**The law under comment.** Consider gallium that is released from triethylgallium and collects into droplets on GaAs. For complete condensation, critical size $i$ and compact three-dimensional droplets, the saturated droplet density obeys

$$N_s\propto\left(\frac{F}{D}\right)^{i/(i+5/2)}\exp\!\left[\frac{E_i}{(i+5/2)\,k_BT}\right].$$

Here $F$ is the number of gallium atoms released per area and time, $D$ is the adatom diffusion coefficient, and $E_i\ge0$ is the energy needed to separate the critical cluster into $i$ adatoms. A cluster of $i+1$ atoms is stable. The comments below build a small model that obeys this law without remainder, and they locate the origin of each part of it.

**Comment 1, on the choice of $i$.** A single adatom has no bond, so $E_1=0$ and the exponential is absent for $i=1$. The smallest critical size that shows both factors is $i=2$: a pair can still break up, and a triple is stable. The law then reads

$$N_s\propto (F/D)^{4/9}\,e^{2E_2/(9k_BT)}.$$

The model treats this case first. Its sites form a square lattice of density $N_0$, which stands in for the GaAs surface.

**Comment 2, on "rate of metal release".** The law contains $F$, while the model prescribes the arrival rate $J$ of alkyl molecules that adsorb. Let an adsorbed molecule either lose its three ethyl groups and leave one gallium adatom, at an effective rate $k_r$, or desorb intact, at a rate $k_o$. Let the ethyl products leave the surface unchanged. For a steady population $a$ of adsorbed molecules, $J=(k_r+k_o)a$ and $F=k_ra$, so

$$F=fJ,\qquad f=\frac{k_r}{k_r+k_o}.$$

"Complete condensation" concerns the gallium adatoms: none of them desorbs, and in this model none enters the substrate. It does not require $f=1$.

**Comment 3, on the binding factor: two sites suffice.** Take two neighbouring sites in equilibrium with adatoms of fugacity $\lambda$. An isolated adatom has energy zero, and a pair has energy $-E_2$. The four occupations have the weights $1,\lambda,\lambda,\lambda^2e^{\beta E_2}$, with $\beta=1/(k_BT)$. Hence

$$\frac{P_{11}P_{00}}{P_{10}P_{01}}=e^{\beta E_2}.$$

This relation holds at any $\lambda$. As $\lambda\to0$ it becomes $P_{11}=P_{10}^2\,e^{\beta E_2}$.

A square lattice has two bonds per site. To lowest order in $\lambda$, the adatom density is $n=N_0\lambda$ and the pair density is

$$n_2=C_2N_0\left(\frac{n}{N_0}\right)^2e^{\beta E_2},\qquad C_2=2.$$

The sign in the exponent is positive because binding raises the number of pairs at given $n$. The same counting for a cluster of $i$ atoms gives $n_i=C_iN_0(n/N_0)^ie^{\beta E_i}$, where $C_i$ counts its placements per site.

**Comment 4, on the two rate equations.** Let $N$ be the density of stable droplets. Droplets capture adatoms at the rate $\sigma DnN$, and critical pairs capture them at the rate $\sigma_cDnn_2$. Both capture numbers are taken as constants. The model sets release equal to capture by droplets:

$$F=\sigma DnN,\qquad \frac{dN}{dt}=\sigma_cDn\,n_2 .$$

The first equation gives $n=F/(\sigma DN)$. Inserted into the second, it yields

$$N^3\frac{dN}{dt}=\frac{\sigma_cC_2}{\sigma^3N_0}\left(\frac FD\right)^2e^{\beta E_2}F .$$

With $N(0)=0$ and the released dose $\theta=Ft$, integration gives

$$N^4=G\theta,\qquad G=\frac{4\sigma_cC_2}{\sigma^3N_0}\left(\frac FD\right)^2e^{\beta E_2}.$$

**Comment 5, on the missing half.** At a fixed dose this solution gives $N\propto(F/D)^{1/2}e^{\beta E_2/4}$. The denominator is $i+2=4$, not $i+\tfrac52$. The additional $\tfrac12$ is therefore not a property of nucleation alone. It enters through the condition that ends nucleation.

The model's condition is a coverage: nucleation stops when the summed contact area of the droplets per unit substrate area, $Z$, reaches a fixed value $Z_s$. Further gallium then enlarges existing droplets, and $N$ stays at $N_s$. Without this rule $N$ would continue to grow as $\theta^{1/4}$, so saturation is a premise of the model and not a consequence of its two rate equations.

**Comment 6, on droplets of unequal size.** An argument with one common droplet radius leaves open whether the size distribution changes the exponent. In this model the distribution can be found. Each droplet gains volume at the rate $\Omega\sigma Dn=\Omega F/N$, where $\Omega$ is the volume per gallium atom in the droplet. Label a droplet by $u=N(t')/N(t)$, with $t'$ its time of birth. Since equal steps of $N$ contain equal numbers of droplets, $u$ is uniformly distributed between 0 and 1.

Because $N\propto t^{1/4}$, integrating the growth rate from $t'$ to $t$ gives

$$\frac{v(u)}{\bar v}=\frac43\,(1-u^3),\qquad \bar v=\frac{\Omega\theta}{N}.$$

The average of the right-hand side over $u$ is 1, as conservation of gallium demands. Here the initial volume of a nucleus and the gallium held as adatoms or pairs are left out of the balance.

Let all droplets have the same contact angle, so that $v=\kappa r^3$ for contact radius $r$. The coverage is then

$$Z=\pi b_2N\left(\frac{\bar v}{\kappa}\right)^{2/3},\qquad
b_2=\int_0^1\left[\frac43(1-u^3)\right]^{2/3}du=\left(\frac43\right)^{2/3}\frac13\,\mathrm B\!\left(\frac13,\frac53\right),$$

where $\mathrm B$ is the beta function. The value is $b_2=$ 0.977. It contains neither $F$, $D$ nor $T$. The spread of sizes changes the prefactor and leaves the exponents as they are.

**Comment 7, on the closing step.** Substitution of $\bar v=\Omega\theta/N$ gives

$$Z=\pi b_2\left(\frac\Omega\kappa\right)^{2/3}N^{1/3}\theta^{2/3}.$$

At $Z=Z_s$ the dose is

$$\theta_s=\frac{\kappa}{\Omega}\left(\frac{Z_s}{\pi b_2}\right)^{3/2}N_s^{-1/2}.$$

A denser set of droplets reaches the same coverage at a smaller dose. Insert this into $N_s^4=G\theta_s$ and collect the powers of $N_s$:

$$N_s^{9/2}=\frac{4\sigma_cC_2}{\sigma^3N_0}\,\frac{\kappa}{\Omega}\left(\frac{Z_s}{\pi b_2}\right)^{3/2}\left(\frac FD\right)^2e^{\beta E_2}.$$

The power $\tfrac92$ is $i+\tfrac52$ at $i=2$. Taking the root reproduces both exponents of the law: $\tfrac49$ on $F/D$ and $\tfrac29$ on $E_2/(k_BT)$.

At a common dose before either set of droplets saturates, a hundredfold release rate raises the density by a factor of 10, whereas the saturated densities differ by a factor of only 7.74. The figure shows both cases for $i=2$ as the dose grows, with temperature, $D$, $Z_s$ and the capture numbers held fixed, and with dose and density divided by their saturation values at the lower rate. The gap between the curves narrows because the denser set stops nucleating first, at 0.359 of the dose that the other set needs.

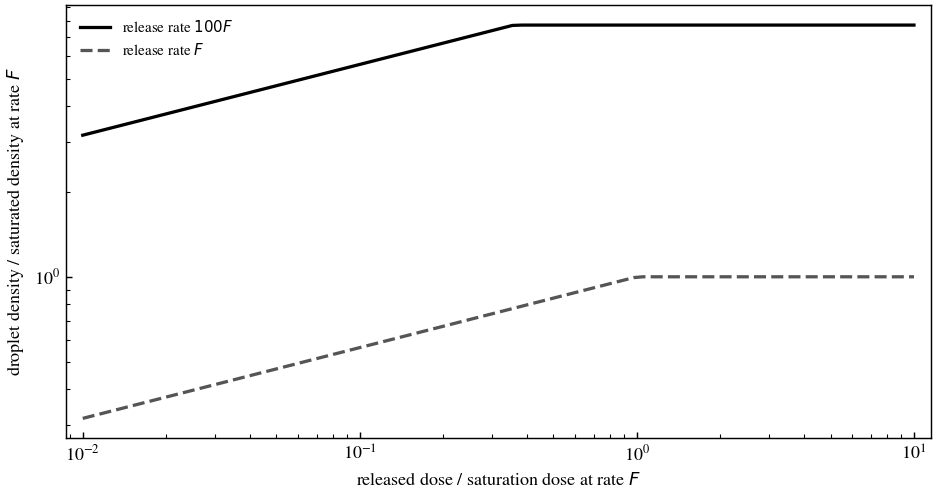

The units also close. $F/D$ has the unit length$^{-4}$, and $1/(N_0\Omega)$ has the unit length$^{-1}$. The right side therefore has the unit length$^{-9}$, as does $N_s^{9/2}$. The proportionality sign in the short law hides this dimensional factor.

**Comment 8, on "compact three-dimensional".** Suppose the contact area grows as $v^m$, with $m$ independent of size. Then $Z\propto N^{1-m}\theta^m$, and fixed coverage implies $\theta_s\propto N_s^{-(1-m)/m}$. The denominator of the law becomes

$$i+2+\frac{1-m}{m}=i+1+\frac1m .$$

Compact droplets of fixed contact angle have $m=\tfrac23$, which gives $i+\tfrac52$. Islands of fixed height have $m=1$, which gives $i+2$. In the second case coverage and dose are proportional, so a fixed dose and a fixed coverage select the same exponent.

**Comment 9, numbers for the model.** The substrate is at 500 K, and the alkyl adsorbs at $J=$ 4 × 10¹³ cm$^{-2}$ s$^{-1}$. All other inputs are assumed parameters of the model:

| assumed parameter | value |
|---|---|
| barrier for release, $E_r$ | 1.3 eV |
| barrier for alkyl desorption, $E_o$ | 1.25 eV |
| pair binding energy, $E_2$ | 0.2 eV |
| diffusion barrier, $E_D$ | 0.6 eV |
| diffusion prefactor, $D_0$ | 0.001 cm$^2$ s$^{-1}$ |
| site density, $N_0$ | 6 × 10¹⁴ cm$^{-2}$ |
| atomic volume in the droplet, $\Omega$ | 0.02 nm$^3$ |
| capture number of droplets, $\sigma$ | 10 |
| capture number of critical pairs, $\sigma_c$ | 3 |
| coverage that ends nucleation, $Z_s$ | 0.2 |

The two alkyl rates are assumed to have equal prefactors, so $k_o/k_r=e^{\beta(E_r-E_o)}$. The diffusion coefficient is $D=D_0e^{-\beta E_D}$. The droplets are assumed to be hemispheres, for which $\kappa=2\pi/3$.

The chain of results is:

- released fraction $f=$ 0.239, hence $F=$ 9.54 × 10¹² cm$^{-2}$ s$^{-1}$;
- diffusion coefficient $D=$ 8.96 × 10⁻¹⁰ cm$^2$ s$^{-1}$;
- binding factor $e^{\beta E_2}=$ 104;
- saturated density $N_s=$ 2.06 × 10¹¹ cm$^{-2}$;
- dose at saturation $\theta_s=$ 3.84 × 10¹⁵ cm$^{-2}$, reached after 402 s;
- contact radius of a droplet of mean volume, $(\bar v/\kappa)^{1/3}=$ 5.62 nm.

These values belong to the model, since they rest on the assumed parameters. A tenfold rise of $F$ at fixed temperature multiplies $N_s$ by $10^{4/9}=$ 2.78. Solving the coverage condition numerically for both release rates gives the same exponent.

**Comment 10, on the balance $F=\sigma DnN$.** Two of the terms left out of it are estimated here. One is the gallium stored as adatoms. At saturation it makes up a fraction $n_s/\theta_s=$ 1.35 × 10⁻⁶ of the dose. The other is the gallium used to form new triples, which takes a fraction

$$\frac{3}{F}\frac{dN}{dt}=\frac{3N_s}{4\theta_s}$$

of the release rate just before nucleation stops. Its value is 4.03 × 10⁻⁵. Both fractions are below one thousandth for these inputs.

The start needs a separate look, because $N\to0$ makes the balance value $n=F/(\sigma DN)$ diverge. Since $n\propto\theta^{-1/4}$, the balance assigns more adatoms than have been released until the dose

$$\theta_x=\theta_s\left(\frac{n_s}{\theta_s}\right)^{4/5}.$$

Because $N^4$ is linear in $\theta$, the interval before $\theta_x$ contributes the fraction $\theta_x/\theta_s=$ 2.01 × 10⁻⁵ to $N_s^4$ in the closed solution.

**Comment 11, on reading a temperature slope.** The exponential written in the law is not the whole temperature dependence. $D$ carries $E_D$, and $F$ carries the competition between release and desorption of the alkyl. From $F=J/[1+e^{\beta(E_r-E_o)}]$,

$$\frac{d\ln F}{d\beta}=(1-f)(E_o-E_r).$$

At fixed $J$, with the remaining factors independent of temperature, the model therefore gives

$$\frac{d\ln N_s}{d\beta}=\frac29\left[E_2+2E_D+2(1-f)(E_o-E_r)\right].$$

For the inputs above this slope is 0.294 eV. It is positive, so the density falls as the temperature rises. The binding term contributes 0.0444 eV of it. Equating the whole slope with $2E_2/9$ would give an apparent binding energy of 1.32 eV in place of the 0.2 eV put into the model.

**Comment 12, comparison with general $i$.** Replace the pair density by $n_i$ from Comment 3. The same two rate equations then give

$$N^{i+2}=(i+2)\frac{\sigma_cC_i}{\sigma^{i+1}}N_0^{1-i}\left(\frac FD\right)^ie^{\beta E_i}\theta .$$

The volume distribution becomes

$$\frac{v(u)}{\bar v}=\frac{i+2}{i+1}\,(1-u^{i+1}),$$

and its coverage factor is

$$b_i=\left(\frac{i+2}{i+1}\right)^{2/3}\frac1{i+1}\,\mathrm B\!\left(\frac1{i+1},\frac53\right).$$

The closing step of Comment 7 is unchanged except for $b_i$. It gives

$$N_s^{i+5/2}=(i+2)\frac{\sigma_cC_i}{\sigma^{i+1}}N_0^{1-i}\frac\kappa\Omega\left(\frac{Z_s}{\pi b_i}\right)^{3/2}\left(\frac FD\right)^ie^{\beta E_i},$$

which is the general law with its prefactor. Setting $i=2$ returns the small model.

| $i$ | exponent of $F/D$, saturated | factor of $E_i/(k_BT)$, saturated | exponent of $F/D$, fixed dose | $b_i$ |
|---|---|---|---|---|
| 1 | 2/7 | 2/7, with $E_1=0$ | 1/3 | 0.969 |
| 2 | 4/9 | 2/9 | 1/2 | 0.977 |
| 3 | 6/11 | 2/11 | 3/5 | 0.981 |

**Comment 13, on inferring $i$ from a measured exponent.** Let $p$ be the exponent of $F$ at fixed temperature. Saturated densities give $i=\tfrac52\,p/(1-p)$, whereas densities at a common dose before saturation give $i=2p/(1-p)$. Data from the model with $i=2$, taken at a common dose, have $p=\tfrac12$. The saturated formula would turn them into $i=\tfrac52$, which is no cluster size. Conversely, saturated data with $p=\tfrac49$ would give $i=\tfrac85$ from the fixed-dose formula. One must therefore know whether the densities are saturated or taken at a common dose before using either formula.

**Comment 14, on what must stay constant.** For $i=2$ the closed result contains

$$N_s\propto\sigma_c^{2/9}\,\sigma^{-2/3}\,Z_s^{1/3}.$$

The exponent $\tfrac49$ follows when these three quantities do not vary with $F$. If the stopping coverage instead varied as $Z_s\propto F^q$, the exponent of $F$ would be $\tfrac49+\tfrac q3$. The law thus rests on several premises, among them compact droplets of fixed contact angle, equilibrium of the subcritical clusters, capture of all released gallium by droplets, constant capture numbers, and a fixed coverage at which nucleation ends.